# HH, HD and DD rate constants for stepwise and concerted double transfer

## Statement

A molecule carries two mobile hydrons, each H or D, in two bridges numbered 1 and 2. In tautomer A both hydrons occupy their starting sites, and in tautomer B both have crossed their bridges. In the intermediate $\mathrm I_1$ hydron 1 has crossed and hydron 2 has not; $\mathrm I_2$ is the opposite case.

**Degeneracy.** The potential surface is independent of isotope and has two symmetries. The first exchanges A with B and $\mathrm I_1$ with $\mathrm I_2$, leaving each hydron in its bridge. The second exchanges the bridges and maps A and B onto themselves. Hence A and B are equally populated at equilibrium for each isotopologue, and the labellings HD and DH react at the same rate.

**Conventions.** The temperature $T$ is fixed. The rate constant $k$ is the one-way constant per molecule for $\mathrm A\to\mathrm B$, so that $[\mathrm A]-[\mathrm B]$ relaxes as $e^{-2kt}$. If this difference contains several exponentials, $k$ refers to the slowest. The effects of the first and second deuteration are compared through

$$\rho=\frac{k_{\rm HD}/k_{\rm DD}}{k_{\rm HH}/k_{\rm HD}}=\frac{k_{\rm HD}^2}{k_{\rm HH}\,k_{\rm DD}}.$$

**Stepwise law.** Let the transfer pass through $\mathrm I_1$ or $\mathrm I_2$ by first-order steps, in the limit where the intermediates are short-lived compared with A. Let each step out of A have a primary isotope effect $P$ and no secondary effect. Then

$$\frac{k_{\rm HH}}{k_{\rm DD}}=P,\qquad \frac{k_{\rm HH}}{k_{\rm HD}}=\frac{1+P}{2},\qquad \frac{k_{\rm HD}}{k_{\rm DD}}=\frac{2}{1+1/P}<2. \tag{1}$$

Thus $k_{\rm HD}$ is the harmonic mean of $k_{\rm HH}$ and $k_{\rm DD}$.

**Concerted law.** Let both hydrons pass over a single saddle point that is unchanged by exchange of the bridges. Let transition-state theory hold without tunnelling or recrossing, and let the two hydrons contribute additively to the free energy of activation. Then

$$\frac{k_{\rm HH}}{k_{\rm HD}}=\frac{k_{\rm HD}}{k_{\rm DD}},\qquad \rho=1. \tag{2}$$

Thus $k_{\rm HD}$ is the geometric mean of $k_{\rm HH}$ and $k_{\rm DD}$.

## Problem 1. The stepwise network

For one isotopologue, let $a_1$ and $a_2$ be the rate constants of $\mathrm A\to\mathrm I_1$ and $\mathrm A\to\mathrm I_2$, and let $K$ be the equilibrium ratio $[\mathrm I_1]/[\mathrm A]$. Each step moves one hydron, and an intermediate decays independently of how it was formed. Put $s=a_1+a_2$ and $d=a_1-a_2$. Show that $x=[\mathrm A]-[\mathrm B]$ and $y=[\mathrm I_1]-[\mathrm I_2]$ obey

$$\dot x=-sx+\frac{d}{K}\,y,\qquad \dot y=d\,x-\frac{s}{K}\,y, \tag{3}$$

and that $K$ is the ratio of the lifetime of an intermediate to that of A.

**Solution.** The first symmetry maps $\mathrm A\to\mathrm I_1$ onto $\mathrm B\to\mathrm I_2$, so both have the constant $a_1$; both move hydron 1. Likewise $\mathrm A\to\mathrm I_2$ and $\mathrm B\to\mathrm I_1$ have the constant $a_2$ and move hydron 2. By the same symmetry the equilibrium populations of A, B, $\mathrm I_1$ and $\mathrm I_2$ stand in the ratio $1:1:K:K$. Detailed balance then gives the reverse of a step with constant $a_i$ the constant $a_i/K$. The rate equations are

$$\begin{aligned}
\frac{d[\mathrm A]}{dt}&=-s[\mathrm A]+\frac{a_1[\mathrm I_1]+a_2[\mathrm I_2]}{K},\\
\frac{d[\mathrm B]}{dt}&=-s[\mathrm B]+\frac{a_2[\mathrm I_1]+a_1[\mathrm I_2]}{K},\\
\frac{d[\mathrm I_1]}{dt}&=a_1[\mathrm A]+a_2[\mathrm B]-\frac{s}{K}[\mathrm I_1],\\
\frac{d[\mathrm I_2]}{dt}&=a_2[\mathrm A]+a_1[\mathrm B]-\frac{s}{K}[\mathrm I_2].
\end{aligned}$$

Subtracting the second equation from the first and the fourth from the third gives (3). The loss terms show that A has the lifetime $1/s$ and each intermediate the lifetime $K/s$. A short-lived intermediate therefore means $K\to0$.

## Problem 2. The overall rate constant

Show that for $0<K<1$

$$\frac{k_0}{1+K}<k\le k_0,\qquad k_0=\frac{2a_1a_2}{a_1+a_2}, \tag{4}$$

with $k=k_0$ when $a_1=a_2$. Show also that a sample prepared as pure A relaxes with a single exponential as $K\to0$.

**Solution.** Insert solutions proportional to $e^{-\lambda t}$ into (3). The determinant condition is $(s-\lambda)(s/K-\lambda)=d^2/K$. Since $s^2-d^2=4a_1a_2$, it becomes

$$K\lambda^2-s(1+K)\lambda+4a_1a_2=0,$$

with the roots

$$\lambda_\pm=\frac{s(1+K)\pm W}{2K},\qquad W=\sqrt{s^2(1-K)^2+4Kd^2}.$$

The product of the roots is $4a_1a_2/K$, so the slow root gives

$$k=\frac{\lambda_-}{2}=\frac{4a_1a_2}{s(1+K)+W}. \tag{5}$$

From $0\le d^2<s^2$ follows $s(1-K)\le W<s(1+K)$, with equality on the left when $d=0$. The denominator of (5) is thus at least $2s$ and less than $2s(1+K)$, which proves (4).

For pure A, normalise to $x(0)=1$ and $y(0)=0$, and write

$$x(t)=(1-\eta)\,e^{-\lambda_-t}+\eta\,e^{-\lambda_+t}.$$

The initial slope $\dot x(0)=-s$ fixes $\eta=(s-\lambda_-)/(\lambda_+-\lambda_-)$. The numerator lies between 0 and $s$, because $0<\lambda_-\le4a_1a_2/s\le s$. The denominator equals $W/K$ and is at least $s(1-K)/K$. Hence $0\le\eta\le K/(1-K)$. As $K\to0$ the fast term vanishes and $k\to k_0$.

The limit can be written as a sum over the two routes:

$$k_0=a_1\,\frac{a_2}{s}+a_2\,\frac{a_1}{s}. \tag{6}$$

Each term is the constant for forming an intermediate, multiplied by the probability that this intermediate goes on to B instead of returning to A.

## Problem 3. Proof of the stepwise law

Let the constant of a step out of A be $a_{\rm H}$ when H moves and $a_{\rm D}=a_{\rm H}/P$ when D moves, whichever isotope occupies the other bridge. Prove (1), find $\rho$, and show that the bound $k_{\rm HD}/k_{\rm DD}<2$ persists for $0<K<1$.

**Solution.** For HH, $a_1=a_2=a_{\rm H}$. There are two routes, each completed with probability $1/2$, so (6) gives $k_{\rm HH}=a_{\rm H}$. In the same way $k_{\rm DD}=a_{\rm D}$, and therefore $k_{\rm HH}/k_{\rm DD}=P$.

For HD, $a_1=a_{\rm H}$ and $a_2=a_{\rm D}$, so that

$$k_{\rm HD}=\frac{2a_{\rm H}a_{\rm D}}{a_{\rm H}+a_{\rm D}},\qquad\text{or}\qquad \frac{1}{k_{\rm HD}}=\frac12\left(\frac1{k_{\rm HH}}+\frac1{k_{\rm DD}}\right).$$

This gives $k_{\rm HH}/k_{\rm HD}=(1+P)/2$ and $k_{\rm HD}/k_{\rm DD}=2/(1+1/P)$. The last ratio is below 2 for every finite positive $P$ and approaches 2 as $P\to\infty$. Dividing the two ratios gives

$$\rho=\frac{4P}{(1+P)^2}=1-\left(\frac{P-1}{P+1}\right)^2. \tag{7}$$

For $P>1$ the first deuteration thus slows the reaction by a larger factor than the second.

Equation (6) locates the origin of the number 2. On the route where D moves first, the intermediate forms with the same constant $a_{\rm D}$ in HD as in DD. Its probability of going on rises from $1/2$ in DD to $P/(1+P)$ in HD, and a probability of $1/2$ can at most double. The other route contributes an equal term to (6).

At finite $K$, (4) leaves $k_{\rm HH}$ and $k_{\rm DD}$ unchanged, because $a_1=a_2$ for both. It does not allow $k_{\rm HD}$ to exceed the harmonic mean, so the bound persists.

## Problem 4. A secondary effect

Let D in the resting bridge divide the constant of a step by a factor $S$, whichever isotope moves. Show that for $K\to0$

$$\frac{k_{\rm HH}}{k_{\rm DD}}=PS,\qquad \frac{k_{\rm HH}}{k_{\rm HD}}=\frac{P+S}{2},\qquad \frac{k_{\rm HD}}{k_{\rm DD}}=\frac{2}{1/P+1/S}, \tag{8}$$

and recover $P$ and $S$ from the three rate constants.

**Solution.** Call the step constant of HH $a$. Both steps of DD have the constant $a/(PS)$. In HD the step that moves H has the constant $a/S$, and the step that moves D has $a/P$. Since $k_0$ does not contain $K$, the three isotopologues may have different values of $K$. Equation (4) gives

$$k_{\rm HH}=a,\qquad k_{\rm HD}=\frac{2a}{P+S},\qquad k_{\rm DD}=\frac{a}{PS},$$

from which (8) follows, together with $\rho=4PS/(P+S)^2\le1$.

By (8) the sum of $P$ and $S$ is $2k_{\rm HH}/k_{\rm HD}$ and their product is $k_{\rm HH}/k_{\rm DD}$, so they are the roots of a quadratic. With the convention $P\ge S$,

$$P=\frac{k_{\rm HH}}{k_{\rm HD}}\left(1+\sqrt{1-\rho}\right),\qquad S=\frac{k_{\rm HH}}{k_{\rm HD}}\left(1-\sqrt{1-\rho}\right). \tag{9}$$

The bound of Problem 3 becomes $k_{\rm HD}/k_{\rm DD}<2S$, so within this scheme a ratio of 2 or more requires $S>1$. A stepwise path with $\rho=1$ requires $P=S$: the resting hydron would have to show the same isotope effect as the moving one.

## Problem 5. Proof of the concerted law

Prove (2). Compare it with (1) at the same overall effect $\Gamma=k_{\rm HH}/k_{\rm DD}$.

**Solution.** For hydrons $\mathrm L_1$ and $\mathrm L_2$, transition-state theory with unit transmission coefficient and an additive free energy of activation gives

$$k=\frac{k_{\rm B}T}{h}\,e^{-\Delta G^\ddagger/k_{\rm B}T},\qquad \Delta G^\ddagger=G_0+g_1(\mathrm L_1)+g_2(\mathrm L_2).$$

Here energies are per molecule and $G_0$ is independent of isotope. Deuterating bridge $i$ raises $\Delta G^\ddagger$ by $\delta_i=g_i(\mathrm D)-g_i(\mathrm H)$. Exchange of the bridges maps both A and the saddle point onto themselves, so HD and DH have the same $\Delta G^\ddagger$, and $\delta_1=\delta_2=\delta$. Each deuteration therefore divides $k$ by the same factor $p=e^{\delta/k_{\rm B}T}$:

$$k_{\rm HD}=\frac{k_{\rm HH}}{p},\qquad k_{\rm DD}=\frac{k_{\rm HH}}{p^2}.$$

This proves (2).

At a given $\Gamma$, the ratio $k_{\rm HD}/k_{\rm DD}$ is $\sqrt\Gamma$ by (2) and $2\Gamma/(1+\Gamma)$ by (1). The first value exceeds the second by the factor $(1+\Gamma)/(2\sqrt\Gamma)$, which is greater than 1 unless $\Gamma=1$. For $\Gamma>4$ the concerted value also exceeds the stepwise bound of 2. Any positive $\Gamma$ can be written as $P$ or as $p^2$, so $k_{\rm HH}$ and $k_{\rm DD}$ by themselves cannot separate the two laws. The value of $k_{\rm HD}$ does so whenever $\Gamma\ne1$.

The comparison of (1) and (2) at the same overall effect is drawn below as $k_{\rm HD}/k_{\rm DD}$ against $\Gamma$, with $K\to0$ and no secondary effect on the stepwise path. The curves touch at $\Gamma=1$ and part slowly, so a small overall effect calls for precise rate constants to tell the laws apart. At larger $\Gamma$ the stepwise ratio levels off below 2, while the concerted ratio crosses this bound at $\Gamma=4$ and keeps rising.

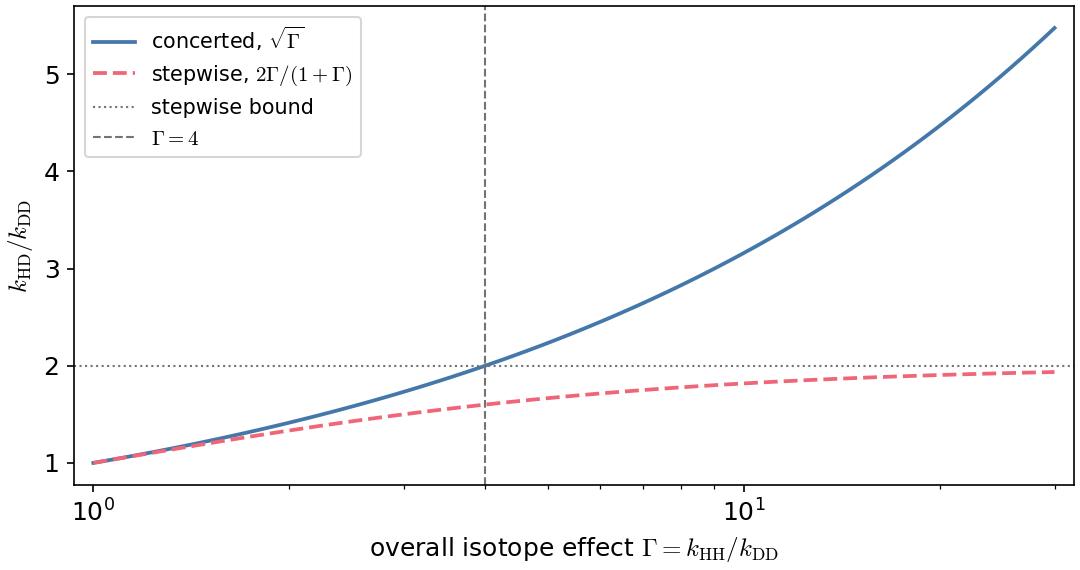

## Problem 6. A harmonic model of both paths

Hold the heavy atoms fixed. Give hydron $i$ the mass $m_i$ and one coordinate $\xi_i$ along its bridge, measured from the stationary point in question and increasing towards B. Take the transverse vibrations to be uncoupled and the same at all stationary points, so that they cancel from the rates. Measure potential energies from A, and assume the following.

- In A and in the intermediates, the latter at energy $E_{\rm I}$, both coordinates are uncoupled oscillators with force constant $f_0$.
- At a stepwise saddle point, at energy $V_{\rm s}$, the moving coordinate is unstable and the resting one is uncoupled and keeps $f_0$.
- Near the concerted saddle point, with $f_{\rm a}$ and $f_{\rm b}$ positive,

$$V=V_{\rm c}-\tfrac14f_{\rm b}(\xi_1+\xi_2)^2+\tfrac14f_{\rm a}(\xi_1-\xi_2)^2.$$

Find the rate constants of both paths from transition-state theory with unit transmission coefficient.

**Solution.** The rate constant over a saddle point of height $V^\ddagger$ is $(k_{\rm B}T/h)(Q^\ddagger/Q_{\rm A})\,e^{-V^\ddagger/k_{\rm B}T}$, where the partition functions $Q$ run over the stable modes. A mode of angular frequency $\omega$ contributes

$$\sum_{n=0}^\infty e^{-(n+1/2)\hbar\omega/k_{\rm B}T}=\frac1{z(\omega)},\qquad z(\omega)=2\sinh\frac{\hbar\omega}{2k_{\rm B}T}.$$

In A, hydron L has the frequency $\omega_{\rm L}=\sqrt{f_0/m_{\rm L}}$. On the stepwise path the factor of the resting hydron cancels, so $S=1$ and

$$a_{\rm L}=\frac{k_{\rm B}T}{h}\,z(\omega_{\rm L})\,e^{-V_{\rm s}/k_{\rm B}T},\qquad P=\frac{z(\omega_{\rm H})}{z(\omega_{\rm D})},\qquad K=e^{-E_{\rm I}/k_{\rm B}T}. \tag{10}$$

At the concerted saddle point the force-constant matrix has diagonal elements $(f_{\rm a}-f_{\rm b})/2$ and off-diagonal elements $-(f_{\rm a}+f_{\rm b})/2$. With $\mu=\tfrac12(1/m_1+1/m_2)$, the mass-weighted matrix has trace $(f_{\rm a}-f_{\rm b})\mu$ and determinant $-f_{\rm a}f_{\rm b}/(m_1m_2)$. Its characteristic polynomial is

$$\chi(w)=w\,(w-f_{\rm a}\mu)+f_{\rm b}\left(\mu w-\frac{f_{\rm a}}{m_1m_2}\right). \tag{11}$$

The determinant is negative, so there is one positive root. It is the squared frequency of the stable mode:

$$\Omega^2=\theta+\sqrt{\theta^2+\frac{f_{\rm a}f_{\rm b}}{m_1m_2}},\qquad \theta=\tfrac12(f_{\rm a}-f_{\rm b})\mu. \tag{12}$$

For equal masses $m$ this reduces to $\Omega^2=f_{\rm a}/m$. The concerted rate constant is

$$k_{\rm L_1L_2}=\frac{k_{\rm B}T}{h}\,\frac{z(\omega_{\rm L_1})\,z(\omega_{\rm L_2})}{z(\Omega_{\rm L_1L_2})}\,e^{-V_{\rm c}/k_{\rm B}T}. \tag{13}$$

## Problem 7. Additivity in the harmonic model

Find $\rho$ for the concerted path of Problem 6, give a limit in which (2) holds, and bound $\rho$ independently of $f_{\rm b}$.

**Solution.** The factors of (13) that belong to single hydrons cancel from $\rho$, leaving the shared mode:

$$\rho=\frac{z(\Omega_{\rm HH})\,z(\Omega_{\rm DD})}{z(\Omega_{\rm HD})^2}. \tag{14}$$

For $f_{\rm a}=f_{\rm b}$, (12) gives $\Omega^2=f_{\rm a}/\sqrt{m_1m_2}$. If also $\hbar\Omega/k_{\rm B}T\to0$, then $z(\Omega)$ becomes proportional to $(m_1m_2)^{-1/4}$. The rate constant is then a product of one factor per hydron, so $\Delta G^\ddagger$ is additive and (2) holds with $p=P\,(m_{\rm H}/m_{\rm D})^{1/4}$, where $P$ is given by (10).

For general $f_{\rm b}$, evaluate (11) for HD at the two points

$$w_{\rm lo}=\frac{2f_{\rm a}}{m_{\rm H}+m_{\rm D}},\qquad w_{\rm hi}=f_{\rm a}\mu=\frac{f_{\rm a}(m_{\rm H}+m_{\rm D})}{2m_{\rm H}m_{\rm D}}.$$

Because the masses differ, $w_{\rm lo}<w_{\rm hi}$. At $w_{\rm lo}$ the second term of (11) vanishes and the first is negative. At $w_{\rm hi}$ the first term vanishes and the second is positive. Hence $w_{\rm lo}<\Omega_{\rm HD}^2<w_{\rm hi}$, and since $z$ is increasing,

$$\frac{z(\Omega_{\rm HH})\,z(\Omega_{\rm DD})}{z(\sqrt{w_{\rm hi}})^2}<\rho<\frac{z(\Omega_{\rm HH})\,z(\Omega_{\rm DD})}{z(\sqrt{w_{\rm lo}})^2}. \tag{15}$$

As $\hbar\Omega/k_{\rm B}T\to0$, these bounds become $2\sqrt{m_{\rm H}m_{\rm D}}/(m_{\rm H}+m_{\rm D})$ and its reciprocal. With $m_{\rm H}$ = 1.008 amu and $m_{\rm D}$ = 2.014 amu they are 0.943 and 1.06.

## Problem 8. Double transfer in a model oxalamidine

The model consists of two amidine units joined at their carbon atoms. It is assumed to be planar, with two equivalent N–H···N bridges, each linking a nitrogen atom of one unit to a nitrogen atom of the other. In A and B each unit holds one mobile hydron, and in the intermediates one unit holds both.

**(a)** Compute the three rate constants at 300 K for a stepwise and for a concerted version of the model. Use the assumed parameters below, in which each wavenumber is $\sqrt{f/m_{\rm H}}/(2\pi c)$ for the force constant $f$ named and $c$ is the speed of light.

| Assumed parameter | Value |
|---|---|
| N–H stretching wavenumber, from $f_0$ | 2800 cm⁻¹ |
| Stepwise barrier $V_{\rm s}$ | 0.6 eV |
| Energy of the intermediates $E_{\rm I}$ | 0.25 eV |
| Concerted barrier $V_{\rm c}$ | 0.7 eV |
| Stable saddle mode, from $f_{\rm a}$ | 1200 cm⁻¹ |
| Unstable saddle mode, from $f_{\rm b}$ | 1000 cm⁻¹ |

**(b)** A hypothetical compound with the same symmetry gives the readings $k_{\rm HH}$ = 2400 s⁻¹, $k_{\rm HD}$ = 560 s⁻¹ and $k_{\rm DD}$ = 300 s⁻¹. Each true value lies within 5 percent of its reading. Decide which of the two laws the readings admit.

**Solution.** Reflection in the plane that perpendicularly bisects the C–C bond exchanges A with B and $\mathrm I_1$ with $\mathrm I_2$, and it leaves each hydron in its bridge. The twofold rotation about the normal to the molecular plane exchanges the bridges and maps A and B onto themselves. The model therefore has both required symmetries.

**(a)** For the stepwise version, (10) gives $P$ = 7.13 and $K$ = 6.31 × 10⁻⁵. The HH intermediate has a lifetime $K/(2a_{\rm H})$ of 73.6 ps. By (4), the relative error made by using $k_0$ for $k$ is less than $K$.

For the concerted version, (12) gives stable-mode wavenumbers of 1200 cm⁻¹ for HH, 1015 cm⁻¹ for HD and 849 cm⁻¹ for DD. Equations (4), (10) and (13) then give the following values for the model.

| Quantity | Stepwise | Concerted |
|---|---|---|
| $k_{\rm HH}$ / s⁻¹ | 4.29 × 10⁵ | 4.17 × 10⁵ |
| $k_{\rm HD}$ / s⁻¹ | 1.06 × 10⁵ | 9.16 × 10⁴ |
| $k_{\rm DD}$ / s⁻¹ | 6.02 × 10⁴ | 1.93 × 10⁴ |
| $k_{\rm HH}/k_{\rm DD}$ | 7.13 | 21.6 |
| $k_{\rm HH}/k_{\rm HD}$ | 4.06 | 4.55 |
| $k_{\rm HD}/k_{\rm DD}$ | 1.75 | 4.74 |
| $\rho$ | 0.431 | 1.04 |

In the stepwise version the second deuteration slows the reaction by less than a factor of 2, and the first slows it by more than a factor of 4. In the concerted version both factors exceed 4, and the shared mode makes them differ by 4.2 percent. For any other value of $f_{\rm b}$, (15) keeps the concerted $\rho$ between 0.925 and 1.23, above the stepwise value. The distinction between the two versions is therefore independent of the assumed barrier curvature, and the barrier heights cancel from all the ratios.

**(b)** From the readings for HH and DD, the stepwise law predicts $k_{\rm HD}$ = 533 s⁻¹ and the concerted law predicts 849 s⁻¹. Both means increase with each argument and scale in proportion when both arguments are scaled, so they carry the same relative uncertainty as the readings. The stepwise prediction spans 507 to 560 s⁻¹, and the concerted prediction spans 806 to 891 s⁻¹.

The HD reading spans 532 to 588 s⁻¹, which overlaps the first interval and lies below the second. The central readings give $k_{\rm HD}/k_{\rm DD}$ = 1.87 and $\rho$ = 0.436, and allowing for a secondary effect through (9) yields $P$ = 7.51 and $S$ = 1.07. Within their uncertainty the readings admit stepwise transfer with no secondary effect, and they exclude a concerted over-barrier path with additive hydron contributions.